# The high-spin ROHF orbital gradient and the freedom in the effective Fock matrix

## 1. Premises

I take a spin-free Hamiltonian with fixed nuclei, represented in a finite orthonormal basis of real functions. The one-electron matrix $h$ is real and symmetric. The two-electron integrals $(pq|rs)$ have $p,q$ on the first electron and obey $(pq|rs)=(qp|rs)=(rs|pq)$.

In restricted open-shell Hartree–Fock (ROHF) theory both spins use the same spatial orbitals. I store them as the columns of a real orthogonal matrix $C$ and divide them into three spaces of fixed dimensions $N_c,N_o,N_v$:

| Space | Indices | Occupation $n^\alpha$ | Occupation $n^\beta$ |
|---|---|---|---|
| closed, $c$ | $i$ | 1 | 1 |
| open, $o$ | $t,u$ | 1 | 0 |
| virtual, $v$ | $a$ | 0 | 0 |

The indices $p,q,r,s$ are general. The projectors on the spaces satisfy $P_c+P_o+P_v=1$, and the density matrices of the two spins are

$$D^\alpha=P_c+P_o,\qquad D^\beta=P_c,\qquad D=D^\alpha+D^\beta .$$

The wavefunction is the single determinant with these occupations. Every orbital that holds a $\beta$ electron also holds an $\alpha$ electron, so the raising operator $S_+$ annihilates it. From $\hat S^2=S_-S_++S_z(S_z+1)$ it has total spin $S=N_o/2$ for any $C$. I can therefore vary $C$ without a further spin constraint.

## 2. Energy and spin Fock matrices

For a symmetric matrix $B$ I define the Coulomb and exchange matrices

$$J[B]_{pq}=\sum_{rs}(pq|rs)B_{rs},\qquad K[B]_{pq}=\sum_{rs}(pr|qs)B_{rs}.$$

The Slater–Condon rules give the electronic energy, with exchange acting between equal spins:

$$E=\operatorname{tr}(hD)+\tfrac12\operatorname{tr}(DJ[D])-\tfrac12\sum_{\sigma=\alpha,\beta}\operatorname{tr}(D^\sigma K[D^\sigma]).\tag{1}$$

The integral symmetries imply $\operatorname{tr}(B'J[B])=\operatorname{tr}(BJ[B'])$, and likewise for $K$. When I replace $D^\sigma$ by $D^\sigma+\delta D^\sigma$, the two cross terms of each quadratic form are thus equal and cancel the factor $\tfrac12$. Since (1) is quadratic, the expansion terminates:

$$\delta E=\sum_\sigma\operatorname{tr}(F^\sigma\delta D^\sigma)+\tfrac12\operatorname{tr}(\delta D\,J[\delta D])-\tfrac12\sum_\sigma\operatorname{tr}(\delta D^\sigma K[\delta D^\sigma]).\tag{2}$$

The spin Fock matrices appearing here are

$$F^\sigma=h+J[D]-K[D^\sigma],\qquad F^\beta-F^\alpha=K[P_o]\equiv K^o.\tag{3}$$

## 3. Orbital rotations

I vary the orbitals by $C\to Ce^{\kappa}$ with $\kappa$ real and antisymmetric, which preserves orthonormality. To first order $\phi_q\to\phi_q+\sum_p\phi_p\kappa_{pq}$; this fixes my sign convention. In the basis of the unrotated orbitals each density matrix is the diagonal matrix $n^\sigma$ of occupations, and after the rotation it is

$$e^{\kappa}n^\sigma e^{-\kappa}=n^\sigma+[\kappa,n^\sigma]+\tfrac12[\kappa,[\kappa,n^\sigma]]+O(\kappa^3).\tag{4}$$

The first-order term has the elements

$$[\kappa,n^\sigma]_{pq}=(n_q^\sigma-n_p^\sigma)\,\kappa_{pq}.\tag{5}$$

A generator that mixes orbitals within one space commutes with both $n^\sigma$, so it leaves the densities and the energy unchanged at every order. Such rotations are redundant. A rotation between different spaces changes at least one density by (5). As independent variables I take $\kappa_{ti}$, $\kappa_{at}$ and $\kappa_{ai}$, with the less occupied orbital written first. There are $N_cN_o+N_oN_v+N_cN_v$ of them.

## 4. The gradient

The last two terms of (2) are of second order in $\kappa$. Inserting (5) into the first term and using the symmetry of $F^\sigma$, I get

$$\delta E=\sum_\sigma\sum_{pq}F^\sigma_{pq}(n_q^\sigma-n_p^\sigma)\kappa_{pq}+O(\kappa^2).$$

Each independent variable occurs twice, as $\kappa_{pq}$ and as $\kappa_{qp}=-\kappa_{pq}$. The occupation difference also changes sign when $p$ and $q$ are exchanged, so the two contributions add:

$$g_{pq}\equiv\left.\frac{\partial E}{\partial\kappa_{pq}}\right|_{\kappa=0}=2\sum_\sigma(n_q^\sigma-n_p^\sigma)F^\sigma_{pq}.$$

For a closed–open pair the occupation differences are 0 for $\alpha$ and 1 for $\beta$. For an open–virtual pair they are 1 and 0, and for a closed–virtual pair both are 1. Hence

$$\boxed{g_{ti}=2F^\beta_{ti},\qquad g_{at}=2F^\alpha_{at},\qquad g_{ai}=2\left(F^\alpha_{ai}+F^\beta_{ai}\right).}\tag{6}$$

The energy is stationary when these three blocks vanish. Combining that condition with (3) gives the remaining off-diagonal elements at a stationary point:

$$F^\alpha_{ti}=-K^o_{ti},\qquad F^\beta_{at}=K^o_{at},\qquad F^\beta_{ai}=-F^\alpha_{ai}=\tfrac12K^o_{ai}.\tag{7}$$

A single mixture $AF^\alpha+(1-A)F^\beta=F^\beta-AK^o$ then has the off-diagonal blocks $-AK^o_{ti}$, $(1-A)K^o_{at}$ and $(\tfrac12-A)K^o_{ai}$. Where these exchange blocks are non-zero, removing them requires $A=0$, $A=1$ and $A=\tfrac12$ respectively. To obtain one eigenvalue problem I must therefore assemble the matrix block by block.

## 5. The effective Fock matrix

In the orbital basis, ordered $c,o,v$, I define

$$R=\begin{pmatrix}Q_c&F^\beta_{co}&\tfrac12(F^\alpha+F^\beta)_{cv}\\ F^\beta_{oc}&Q_o&F^\alpha_{ov}\\ \tfrac12(F^\alpha+F^\beta)_{vc}&F^\alpha_{vo}&Q_v\end{pmatrix}.\tag{8}$$

Each $Q_X$ is the restriction to space $X$ of an arbitrary real symmetric matrix that depends smoothly on the projectors. By (6), the off-diagonal elements are

$$R_{pq}=g_{pq}/w_{pq},\qquad w_{ti}=w_{at}=2,\quad w_{ai}=4.\tag{9}$$

**Claim.** The energy is stationary if and only if the three spaces can be spanned by eigenvectors of the matrix $R$ built from them.

Suppose first that $g=0$. By (9), $R$ is block diagonal. Each block is symmetric and can be diagonalised by an orthogonal transformation within its own space. This transformation is redundant, so it leaves the projectors, both $F^\sigma$ and the operator $R$ unchanged. The transformed orbitals are eigenvectors of $R$ and span the same spaces.

Conversely, suppose that each space is spanned by eigenvectors of $R$. Then $R$ maps each space into itself, so $P_XRP_Y=0$ for $X\ne Y$. By (9), $g=0$.

Neither direction used the values of $Q_X$, and neither used more about the weights than $w_{pq}\ne0$. All such effective Fock matrices therefore have the same self-consistent solutions, with the same densities and the same total energy (1).

## 6. Orbital energies

At a stationary point the orbital energies $\varepsilon_p$ are the eigenvalues of the $Q_X$, and the canonical orbitals are their eigenvectors. A symmetric matrix can be given any real spectrum and any orthonormal eigenbasis. Stationarity thus determines neither the orbital energies nor the canonical orbitals within a space.

I make this concrete with the family

$$Q_X=\left[A_XF^\alpha+(1-A_X)F^\beta\right]_{XX}+\zeta_X\,1,\tag{10}$$

where $A_X$ is a real coefficient and $\zeta_X$ a level shift, which I count as part of the orbital energy. Taking the trace of the open block and using (3), I find the mean open-shell level

$$\bar\varepsilon_o=\frac1{N_o}\sum_tF^\alpha_{tt}+\frac{1-A_o}{N_o}\sum_{tu}(tu|tu)+\zeta_o.\tag{11}$$

It moves with $A_o$ and $\zeta_o$ while the wavefunction stays fixed.

To connect a level with an energy difference, I remove the $\alpha$ electron from an open orbital $\phi_t$ and freeze all orbitals. Then $\delta D^\alpha=-\phi_t\phi_t^{\mathsf T}$ and $\delta D^\beta=0$. The quadratic terms of (2) are $\tfrac12(tt|tt)-\tfrac12(tt|tt)=0$, which leaves $\delta E=-F^\alpha_{tt}$. For the choice $A_o=1$, $\zeta_o=0$, the quantity $-\varepsilon_t$ is therefore the frozen-orbital removal energy.

## 7. Convergence of repeated diagonalisation

One step of the iteration builds $R$, diagonalises it and assigns the eigenvectors to the three spaces. The aufbau rule assigns them in ascending order of eigenvalue. The overlap rule assigns each to the previous space on which it has the largest projection.

Let $C_*$ be a stationary point in canonical orbitals, and assume that levels in different spaces do not coincide. Under the overlap rule $C_*$ is a fixed point. Under the aufbau rule it is a fixed point if and only if all closed levels lie below all open levels and all open levels below all virtual ones. In that case the two rules agree near $C_*$ by continuity. I use the overlap rule to linearise the step.

**The Hessian.** Inserting (4) into (2) and collecting second-order terms, with $\eta^\sigma=[\kappa,n^\sigma]$ and $\eta=\eta^\alpha+\eta^\beta$, defines the Hessian $H$:

$$\boldsymbol\kappa^{\mathsf T}H\boldsymbol\kappa=\sum_\sigma\operatorname{tr}\left(F^\sigma[\kappa,\eta^\sigma]\right)+\operatorname{tr}(\eta J[\eta])-\sum_\sigma\operatorname{tr}(\eta^\sigma K[\eta^\sigma]).\tag{12}$$

Here $\boldsymbol\kappa$ is the vector of independent variables, and $E=E_*+\tfrac12\boldsymbol\kappa^{\mathsf T}H\boldsymbol\kappa+O(\kappa^3)$. This quadratic form contains no $Q_X$.

**The displaced gradient.** At the orbitals $C_*e^\kappa$, the gradient (6) is the derivative of $E(C_*e^\kappa e^\lambda)$ with respect to a second rotation $\lambda$ at $\lambda=0$. The Baker–Campbell–Hausdorff formula gives $e^\kappa e^\lambda=\exp(\kappa+\lambda+\tfrac12[\kappa,\lambda]+\dots)$. The energy has no linear term at $C_*$, so the commutator first affects the part linear in $\lambda$ at order $\kappa^2\lambda$. Hence

$$\mathbf g=H\boldsymbol\kappa+O(\kappa^2).$$

**The diagonalisation.** In the displaced basis $R=\operatorname{diag}(\varepsilon)+O(\kappa)$. I seek the rotation $\lambda$ between spaces that makes $e^{-\lambda}Re^{\lambda}=R+[R,\lambda]+\dots$ block diagonal. For $p$ and $q$ in different spaces this requires

$$R_{pq}+(\varepsilon_p-\varepsilon_q)\lambda_{pq}=O(\kappa^2).$$

The subsequent diagonalisation within the blocks is redundant, so degeneracy within a space does not affect the step. The new displacement is $\boldsymbol\kappa'=\boldsymbol\kappa+\boldsymbol\lambda+O(\kappa^2)$. With (9) it becomes

$$\boxed{\boldsymbol\kappa'=T\boldsymbol\kappa+O(\kappa^2),\qquad T=1-M^{-1}H,\qquad M=\operatorname{diag}\left[w_{pq}(\varepsilon_p-\varepsilon_q)\right].}\tag{13}$$

To first order the step is a Newton step with $H$ replaced by $M$, and the diagonal blocks act through $M$. By the linearised stability theorem for maps, the fixed point attracts if the spectral radius $\rho$ of $T$ is below 1 and is unstable if $\rho>1$.

Now let $C_*$ be a minimum with $H$ positive definite. Then $M^{-1}H$ is similar to the symmetric matrix $H^{1/2}M^{-1}H^{1/2}$, so the eigenvalues $\tau$ of $T$ are real. Three consequences follow.

1. **Inverted levels.** By Sylvester's law of inertia, $M^{-1}H$ has as many negative eigenvalues as $M$. Each negative gap $\varepsilon_p-\varepsilon_q$ therefore gives an eigenvalue $\tau>1$, and the minimum is unstable under the iteration.
2. **Ordered levels.** If all gaps are positive, $M^{-1}H$ is also similar to the positive definite matrix $M^{-1/2}HM^{-1/2}$, so every $\tau<1$. The remaining condition, $\tau>-1$, holds for all eigenvalues if and only if $2M-H$ is positive definite.
3. **Level shifts.** The shifts $(\zeta_c,\zeta_o,\zeta_v)=(0,\zeta,2\zeta)$ add $2\zeta$, $2\zeta$ and $8\zeta$ to the closed–open, open–virtual and closed–virtual entries of $M$. A sufficiently large $\zeta$ makes both $M$ and $2M-H$ positive definite and secures local convergence. As $\zeta\to\infty$, however, $M^{-1}H\to0$ and $\rho\to1$, so the convergence becomes arbitrarily slow.

The diagonal blocks thus set the canonical orbitals, the orbital energies and the convergence rate, and they also decide whether the iteration converges locally to a given minimum with positive definite $H$.

## 8. Illustration: the d⁵ sextet of Mn²⁺ in a model oxide

**The model.** I represent a Mn²⁺ ion in a gate oxide by five identical channels $m=1,\dots,5$. Each contains a host valence function $f_m$, a d function $d_m$ and a host conduction function $e_m$, all orthonormal. With the valence level as the energy zero, each channel has, in the order $f,d,e$,

$$h=\begin{pmatrix}0&\gamma&0\\ \gamma&\epsilon_d&\gamma\\ 0&\gamma&\epsilon_e\end{pmatrix},$$

and $h$ does not connect different channels. The interaction acts among the d functions, with $(mm|mm)=U$, $(mm|m'm')=U-2J_H$ and $(mm'|mm')=J_H$ for $m\ne m'$. All integrals not related to these by the symmetries of section 1 are zero.

The assumed parameters are $\epsilon_d$ = −9 eV, $\epsilon_e$ = 6 eV, $\gamma$ = −1 eV, $U$ = 4 eV and $J_H$ = 0.75 eV. All results below belong to this model.

Each channel has one closed, one open and one virtual orbital, which gives 15 electrons and $S=5/2$. I take the same orbitals in all five channels and restrict the displacements, and hence the statements on stability, in the same way. Let $c_d,o_d,v_d$ be the d amplitudes of the three orbitals. The occupations of each d function are $d_\beta=c_d^2$ and $d_\alpha=c_d^2+o_d^2=1-v_d^2$.

Summing the integrals over the five channels gives the Coulomb coefficient $V=U+4(U-2J_H)$ = 14 eV and the exchange coefficient $W=U+4J_H$ = 7 eV. The Fock matrices do not connect different channels, so the iteration preserves the restriction. With $\Pi_d$ the projector on the d function, (1) and (3) reduce to

$$\frac E5=\operatorname{tr}(hD)+\frac V2(d_\alpha+d_\beta)^2-\frac W2\left(d_\alpha^2+d_\beta^2\right),\tag{14}$$

$$F^\sigma=h+\left[V(d_\alpha+d_\beta)-Wd_\sigma\right]\Pi_d,$$

where all matrices now refer to one channel.

**The stationary point.** I minimise (14) directly over three plane-rotation angles, starting from the unmixed functions and making no use of (6). With each orbital's largest amplitude chosen positive, the result is $c_d$ = 0.194, $o_d$ = 0.972 and $v_d$ = −0.131. The d shell holds 4.91 electrons of spin $\alpha$ and 0.19 of spin $\beta$. The off-diagonal Fock elements in the orbital basis are:

| Block | $F^\alpha$ (eV) | $F^\beta$ (eV) |
|---|---|---|
| closed–open | -1.245 | 0 |
| open–virtual | 0 | -0.845 |
| closed–virtual | 0.084 | -0.084 |

All three gradient components (6) are below 10⁻⁶ eV in magnitude, although neither spin Fock matrix is block diagonal. The non-zero entries agree with (7), with $K^o=Wo_d^2\,\Pi_d$.

**The Hessian.** I write $\boldsymbol\kappa=(x,y,z)=(\kappa_{oc},\kappa_{vo},\kappa_{vc})$. To second order, the rotated closed and virtual orbitals have the components

$$c'=\left(1-\tfrac12(x^2+z^2),\ x-\tfrac12yz,\ z+\tfrac12xy\right),$$

$$v'=\left(-z+\tfrac12xy,\ -y-\tfrac12xz,\ 1-\tfrac12(y^2+z^2)\right)$$

in the basis $c,o,v$. The densities are $D^\beta=c'c'^{\mathsf T}$ and $D^\alpha=1-v'v'^{\mathsf T}$. The first-order changes of the d occupations are $\mathbf r_\sigma^{\mathsf T}\boldsymbol\kappa$, with the column vectors $\mathbf r_\alpha=2v_d(0,o_d,c_d)^{\mathsf T}$ and $\mathbf r_\beta=2c_d(o_d,0,v_d)^{\mathsf T}$. Inserting these into (2) and using $g=0$, I obtain the Hessian per channel:

$$H=2\begin{pmatrix}F^\beta_{oo}-F^\beta_{cc}&F^\beta_{vc}&F^\beta_{vo}\\ F^\beta_{vc}&F^\alpha_{vv}-F^\alpha_{oo}&-F^\alpha_{oc}\\ F^\beta_{vo}&-F^\alpha_{oc}&\sum_\sigma(F^\sigma_{vv}-F^\sigma_{cc})\end{pmatrix}+V\mathbf r\mathbf r^{\mathsf T}-W\sum_\sigma\mathbf r_\sigma\mathbf r_\sigma^{\mathsf T},$$

where $\mathbf r=\mathbf r_\alpha+\mathbf r_\beta$. Its eigenvalues are 10.7, 14.9 and 27.2 eV. All are positive, so the point is a local minimum.

**Four effective Fock matrices.** I use (10) with one coefficient $A$ in all three spaces and the shifts $(0,\zeta,2\zeta)$. Every choice is diagonal at the same orbitals and belongs to the same total energy. The levels and the extreme eigenvalues of $T$ from (13) are:

| Choice | $A$ | $\zeta$ (eV) | $\varepsilon_c$ (eV) | $\varepsilon_o$ (eV) | $\varepsilon_v$ (eV) | $\tau_{\min}$ | $\tau_{\max}$ |
|---|---|---|---|---|---|---|---|
| I | 1/2 | 0 | -0.32 | 1.84 | 6.19 | -1.72 | 0.05 |
| II | 1 | 0 | -0.44 | -1.28 | 6.13 | -0.13 | 7.73 |
| III | 1/2 | 3 | -0.32 | 4.84 | 12.19 | -0.22 | 0.50 |
| IV | 1/2 | 10 | -0.32 | 11.84 | 26.19 | 0.42 | 0.77 |

Choice I has its levels in aufbau order, but $2M-H$ is not positive definite. One eigenvalue lies below $-1$, so a small error along that mode alternates in sign and grows.

Choice II lowers the open level by $\tfrac12Wo_d^4$ = 3.13 eV, as (11) requires, and makes $-\varepsilon_o$ the frozen-orbital removal energy. It also puts the open level below the closed one. The minimum is then no fixed point of the aufbau rule, and under the overlap rule it is unstable, with $\tau_{\max}>1$.

Choices III and IV both converge locally, with $\rho$ = 0.50 and 0.77. Reducing the slowest mode by a factor of 10 takes $-\ln10/\ln\rho$ steps, which is 3.4 for III and 8.7 for IV. Both approach the same sextet determinant, and the larger shift does so more slowly.

I compare the extreme eigenvalues of $T$ with the stability limits $\tau=\pm1$ as the shift $\zeta$ grows at fixed $A=\tfrac12$, from choice I at $\zeta=0$ through III at 3 eV to IV at 10 eV. A small shift lifts $\tau_{\min}$ above $-1$ and secures local convergence, while a large one drives $\tau_{\max}$ towards 1. The spectral radius is smallest where $\tau_{\max}=-\tau_{\min}$, at a shift below that of choice III.

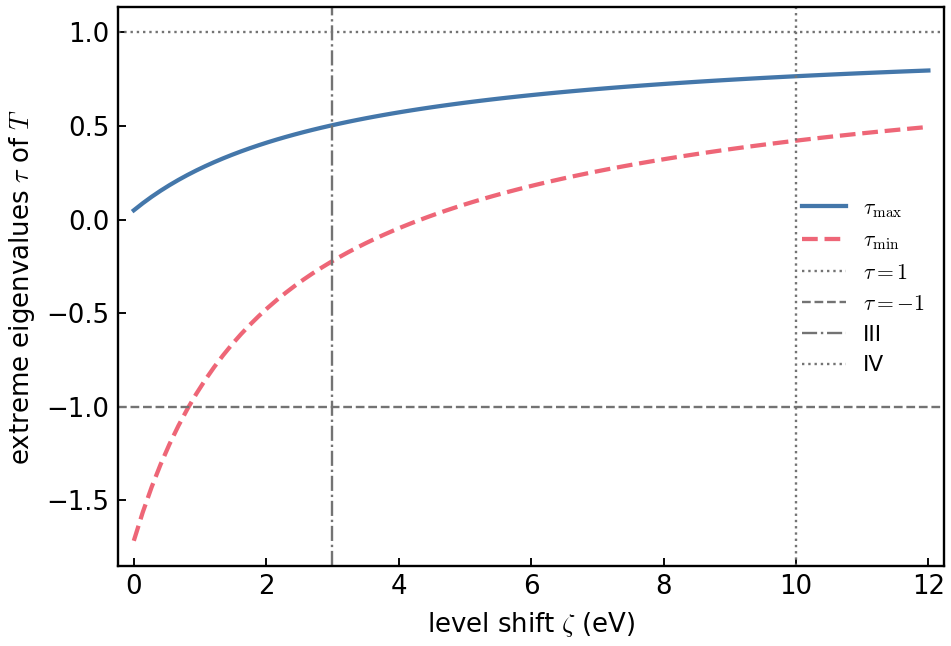

